**Closed time law for dislocation-mediated strain relaxation in an annealed SiGe layer**

**1. Quantities and conventions**

A Si₀.₈Ge₀.₂ layer of fixed thickness lies on a thick Si substrate and is held at an annealing temperature T. The layer is under biaxial compression in its plane. Strains are counted as positive magnitudes, and ln is the natural logarithm. Four strains describe the layer:

- εᵢ is the in-plane strain at the start of the anneal.
- s(t) is the strain relieved by misfit dislocations since the start, so s(0) = 0. The in-plane strain at time t is ε = εᵢ − s.
- r is the equilibrium residual strain. At ε = r, the force that the layer stress exerts on a threading dislocation balances the line tension of the misfit segment it trails.
- f = εᵢ − r is the excess strain at the start.

The layer is called metastable when f > 0: it still holds strain that dislocation motion can release. At time t the remaining excess strain is

ε − r = f − s.

The in-plane strain therefore tends to r, and not to zero, when s tends to f.

**2. From dislocation motion to a rate equation**

The model rests on five premises.

Premise 1: geometry. Misfit dislocations form two orthogonal arrays of equal density in the interface. Let ℓ be the line length laid down per unit area since the start, and let b be the Burgers vector component that lies in the interface and is perpendicular to the line. Each array has ℓ/2 lines per unit width, and each line relieves a displacement b across it. Hence

s = bℓ/2.

Premise 2: growth by glide. A threading segment that moves with speed v lays down misfit line at the rate v. Lines once laid remain. With ρ moving threads per unit area,

dℓ/dt = ρv.

Premise 3: linear mobility. The speed is proportional to the excess stress. With the biaxial modulus M, the excess stress is M(f − s), and with the mobility m,

v = mM(f − s).

Premise 4: multiplication. Dislocation lines act as sources of new threads. The emission rate per unit area is proportional to the line length present and to the excess strain, and a thread stays mobile for a fixed mean time. The number of moving threads is taken to be at the balance between emission and loss, which gives

ρ = c(f − s)(ℓ + ℓ₀).

Here c is a constant with the dimension of an inverse length, and ℓ₀ is the effective source length per unit area at the start.

Premise 5: constants. During the anneal r, ℓ₀ and b stay fixed, and they do not depend on temperature. The product cmM depends on temperature alone.

Now combine the premises. Differentiating s = bℓ/2 and inserting the expressions for ρ and v gives

ds/dt = (b/2)ρv = (b/2) · c(f − s)(ℓ + ℓ₀) · mM(f − s).

The factor (b/2)(ℓ + ℓ₀) equals s + s₀, where

s₀ = bℓ₀/2

is the initial source content expressed as a strain. With K = cmM, the rate equation is

ds/dt = K(f − s)²(s + s₀), s(0) = 0. (1)

K has the unit s⁻¹. One factor f − s comes from the glide speed, the other from the number of moving threads. The factor s + s₀ expresses multiplication. In what follows f, s₀ and K are positive.

**3. When relaxation speeds up and when it slows down**

The shape of the curve follows from (1) before any integration. Write R(s) for the right-hand side. The product rule gives

dR/ds = K[(f − s)² − 2(f − s)(s + s₀)] = K(f − s)(f − 2s₀ − 3s).

By the chain rule, d²s/dt² = (dR/ds)R. Since R > 0 for 0 ≤ s < f, the acceleration has the sign of f − 2s₀ − 3s.

If f > 2s₀, relaxation first accelerates, is fastest at

s* = (f − 2s₀)/3, (2)

and then slows down. If f ≤ 2s₀, it slows down from the start.

Introduce the sum

a = f + s₀.

At s = s* the two factors are f − s* = 2a/3 and s* + s₀ = a/3. The greatest rate is therefore

R(s*) = K(2a/3)²(a/3) = 4Ka³/27. (3)

**4. Separation and partial fractions**

For 0 ≤ s < f the right-hand side of (1) is positive, so the variables can be separated. With x as the integration variable for strain,

Kt = ∫₀ˢ dx / [(f − x)²(x + s₀)]. (4)

Seek constants A, B and C such that

1/[(f − x)²(x + s₀)] = A/(f − x)² + B/(f − x) + C/(x + s₀).

Multiplying by the full denominator gives

1 = A(x + s₀) + B(f − x)(x + s₀) + C(f − x)².

This must hold for every x, so convenient values may be inserted:

- x = f gives 1 = Aa, hence A = 1/a.
- x = −s₀ gives 1 = Ca², hence C = 1/a².
- The coefficient of x² must vanish, so −B + C = 0 and B = 1/a².

The integrand is thus

1/[a(f − x)²] + 1/[a²(f − x)] + 1/[a²(x + s₀)].

**5. The closed time law**

Integrate the three terms from 0 to s:

- ∫₀ˢ dx/(f − x)² = 1/(f − s) − 1/f
- ∫₀ˢ dx/(f − x) = ln[f/(f − s)]
- ∫₀ˢ dx/(x + s₀) = ln[(s + s₀)/s₀]

The two logarithms carry the same factor 1/a² and combine into one. The result is

Kt = (1/a²) ln[f(s + s₀)/(s₀(f − s))] + (1/a)[1/(f − s) − 1/f]. (5)

At s = 0 both terms vanish, as the initial condition requires. The right-hand side increases with s, because its derivative is the positive integrand of (4). It grows without bound as s approaches f from below. Every time t ≥ 0 therefore corresponds to one value of s in the interval 0 ≤ s < f, and the excess strain does not reach zero in a finite time.

For process planning it is useful to set s = θf, where θ is the relaxed fraction of the initial excess strain. With y₀ = s₀/f, so that a/f = 1 + y₀, equation (5) becomes

Ka²t = ln[(θ + y₀)/(y₀(1 − θ))] + (1 + y₀)θ/(1 − θ). (6)

The left-hand side is time measured in units of 1/(Ka²).

The time of fastest relaxation follows by inserting (2) into (5). There (s* + s₀)/(f − s*) = 1/2 and a/(f − s*) = 3/2, so

Ka²t* = ln[f/(2s₀)] + 3/2 − a/f = ln[f/(2s₀)] + 1/2 − s₀/f. (7)

This holds for f > 2s₀.

**6. Solving for the strain**

Equation (5) gives the time for a chosen strain. To find the strain after a chosen time, define

y = (s + s₀)/(f − s).

Since (s + s₀) + (f − s) = a, it follows that 1 + y = a/(f − s), or

f − s = a/(1 + y). (8)

At the start y = s₀/f = y₀. Multiply (5) by a² and insert these relations. The logarithm becomes ln(y/y₀), and the second term becomes (1 + y) − (1 + y₀). Hence

Ka²t = ln(y/y₀) + y − y₀. (9)

Rearranging and taking the exponential gives

y eʸ = y₀ exp(y₀ + Ka²t).

The Lambert function W(z) is defined for z ≥ 0 as the non-negative solution of W exp(W) = z. Therefore

y = W[y₀ exp(y₀ + Ka²t)], s = f − a/(1 + y). (10)

At t = 0 the argument is y₀ exp(y₀), so y = y₀ and f − s = a/(1 + y₀) = f. The initial condition is met.

**7. The early stage: a bound on relaxation**

During the anneal f − s ≤ f. Equation (1) then gives the inequality

ds/dt ≤ Kf²(s + s₀).

Divide by s + s₀ and integrate from 0 to t:

ln(1 + s/s₀) ≤ Kf²t. (11)

The relieved strain thus satisfies s ≤ s₀[exp(Kf²t) − 1]. Read the other way, reaching a strain s takes at least the time ln(1 + s/s₀)/(Kf²). This bound gives a quick check on whether a short anneal can keep the relieved strain below a chosen limit.

The source content enters the relaxation time through a logarithm. For fixed f and θ, with 0 < θ < 1, let s₀ tend to zero in (6). Then a tends to f, and

Kf²t − ln(f/s₀) → ln[θ/(1 − θ)] + θ/(1 − θ).

In this limit, dividing s₀ by 10 lengthens the time to a given fraction by ln 10/(Kf²).

**8. The late stage: an inverse-time tail**

Multiply (5) by a(f − s):

Kat(f − s) = [(f − s)/a] ln[f(s + s₀)/(s₀(f − s))] + 1 − (f − s)/f.

As t → ∞, section 5 shows that f − s → 0. The last term vanishes. The first vanishes too, because u ln(1/u) → 0 as u → 0 from above. Hence

Kat(f − s) → 1, or f − s ~ 1/(Kat). (12)

The sign ~ means that the ratio of the two sides tends to 1. The tail is a power law because both the glide speed and the number of moving threads vanish in proportion to f − s.

The ratio at finite time follows from (8) and (9):

Kat(f − s) = Ka²t/(1 + y) = [y + ln(y/y₀) − y₀]/(1 + y). (13)

It exceeds 1 when ln(y/y₀) > 1 + y₀. Beyond that point the simple tail 1/(Kat) underestimates the remaining excess strain.

A better estimate keeps the logarithm. Write N = Ka²t. Equation (9) gives y = N + y₀ + ln y₀ − ln y. Since y/N → 1, the difference ln y − ln N tends to zero. Replacing ln y by ln N in 1 + y gives

f − s ≈ a/[N + 1 + y₀ + ln y₀ − ln N]. (14)

The error in the denominator, ln N − ln y, tends to zero as N grows.

**9. Temperature and ramps**

Add a sixth premise: the rate constant follows an Arrhenius law,

K(T) = K₀ exp[−E/(k_B T)], (15)

with a constant prefactor K₀ and a constant activation energy E. By (5), the same strain is reached at two constant temperatures T₁ and T₂ when K(T₁)t₁ = K(T₂)t₂. Thus

t₂ = t₁ exp[(E/k_B)(1/T₂ − 1/T₁)]. (16)

For a temperature that varies during the anneal, separation of (1) leaves ∫K dt in place of Kt. The law (5) and its solution (10) then hold with

Kt → ∫₀ᵗ K(T(t′)) dt′.

A ramp and a hold therefore contribute additively to one thermal budget.

**10. Numerical illustration: metastable Si₀.₈Ge₀.₂ on Si at 800 °C**

The following values are assumed parameters of a model layer:

- initial in-plane strain εᵢ = 0.8 %
- equilibrium residual strain r = 0.2 %
- initial source content s₀ = 0.001 %
- prefactor K₀ = 5 × 10¹³ s⁻¹
- activation energy E = 2.2 eV

The results below belong to this model.

Step 1: constants. The initial excess strain is f = εᵢ − r = 0.600 %, and a = f + s₀ = 0.601 %. With 0 °C equal to 273.15 K, the absolute temperature is 1073.15 K. Equation (15) gives K = 2330 s⁻¹, and the unit of time is 1/(Ka²) = 11.9 s.

Step 2: the time scale of relaxation. Here f > 2s₀, so relaxation first accelerates. By (2), (3) and (7) it is fastest after 73.7 s, at a relieved strain of 0.199 %, with a rate of 7.49 × 10⁻⁵ s⁻¹. Equation (6) gives the time to each relaxed fraction:

| Relaxed fraction θ (%) | Ka²t | Time (s) |
|---|---|---|
| 50 | 7.40 | 88.0 |
| 90 | 17.6 | 209 |
| 99 | 110 | 1310 |

Step 3: an anneal of 60 s. Equation (10) gives y = 0.211 and a relieved strain s = 0.104 %. This is 17.3 % of the initial excess strain. The in-plane strain left in the layer is εᵢ − s = 0.696 %. As a check, the bound (11) requires at least 55.4 s for this relieved strain, which is less than the annealing time.

Step 4: an anneal of 600 s. Equation (10) now gives a remaining excess strain of 0.0145 %. The simple tail (12) gives 0.0119 %, which is too low, as (13) predicts for this stage. The estimate (14) gives 0.0146 %.

Step 5: a higher temperature. At 850 °C, equation (16) shows that the relieved strain of step 3 is reached in 20.8 s instead of 60 s.

At both temperatures the relieved strain first rises ever faster, then slows down and creeps towards the initial excess strain f; at the higher temperature it runs through the same values in a shorter time. The curves give s from (10) against the annealing time at constant temperatures of 800 °C and 850 °C, with f = 0.600 %, s₀ = 0.001 %, K₀ = 5 × 10¹³ s⁻¹ and E = 2.2 eV held fixed.

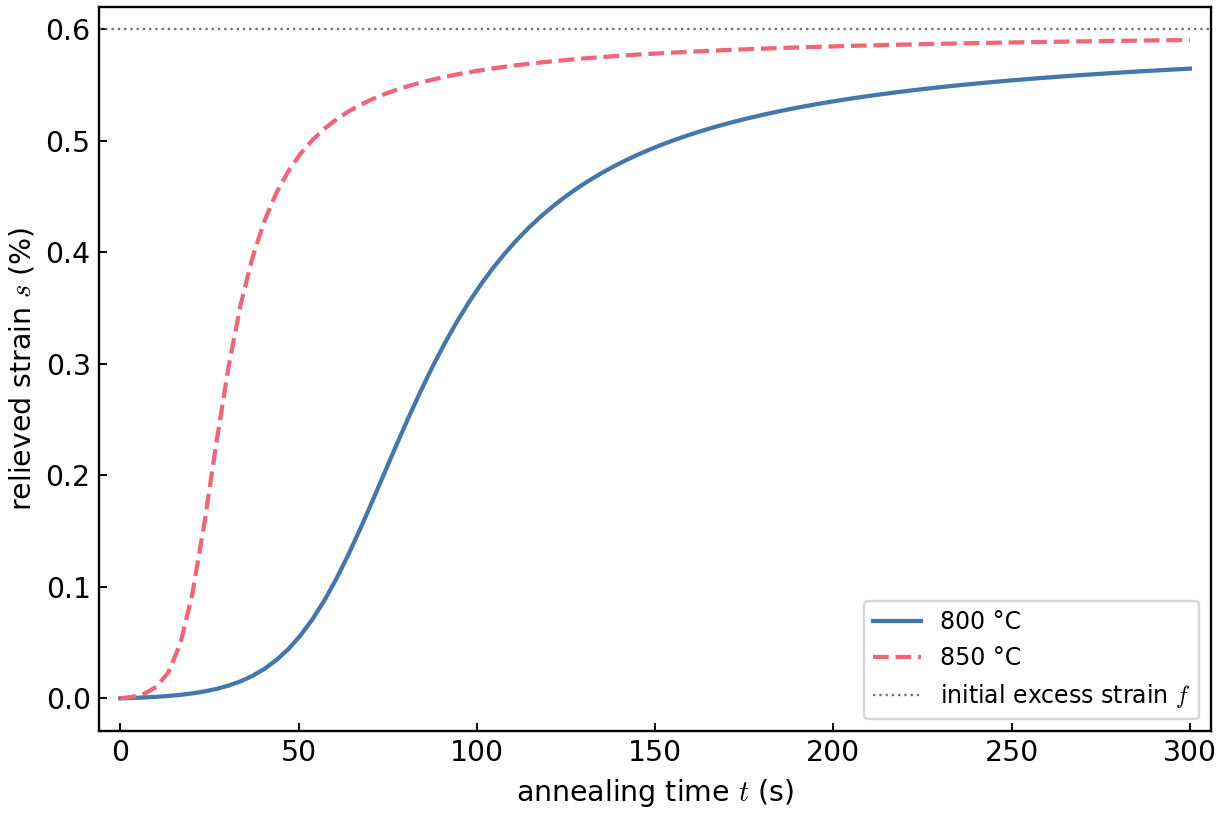

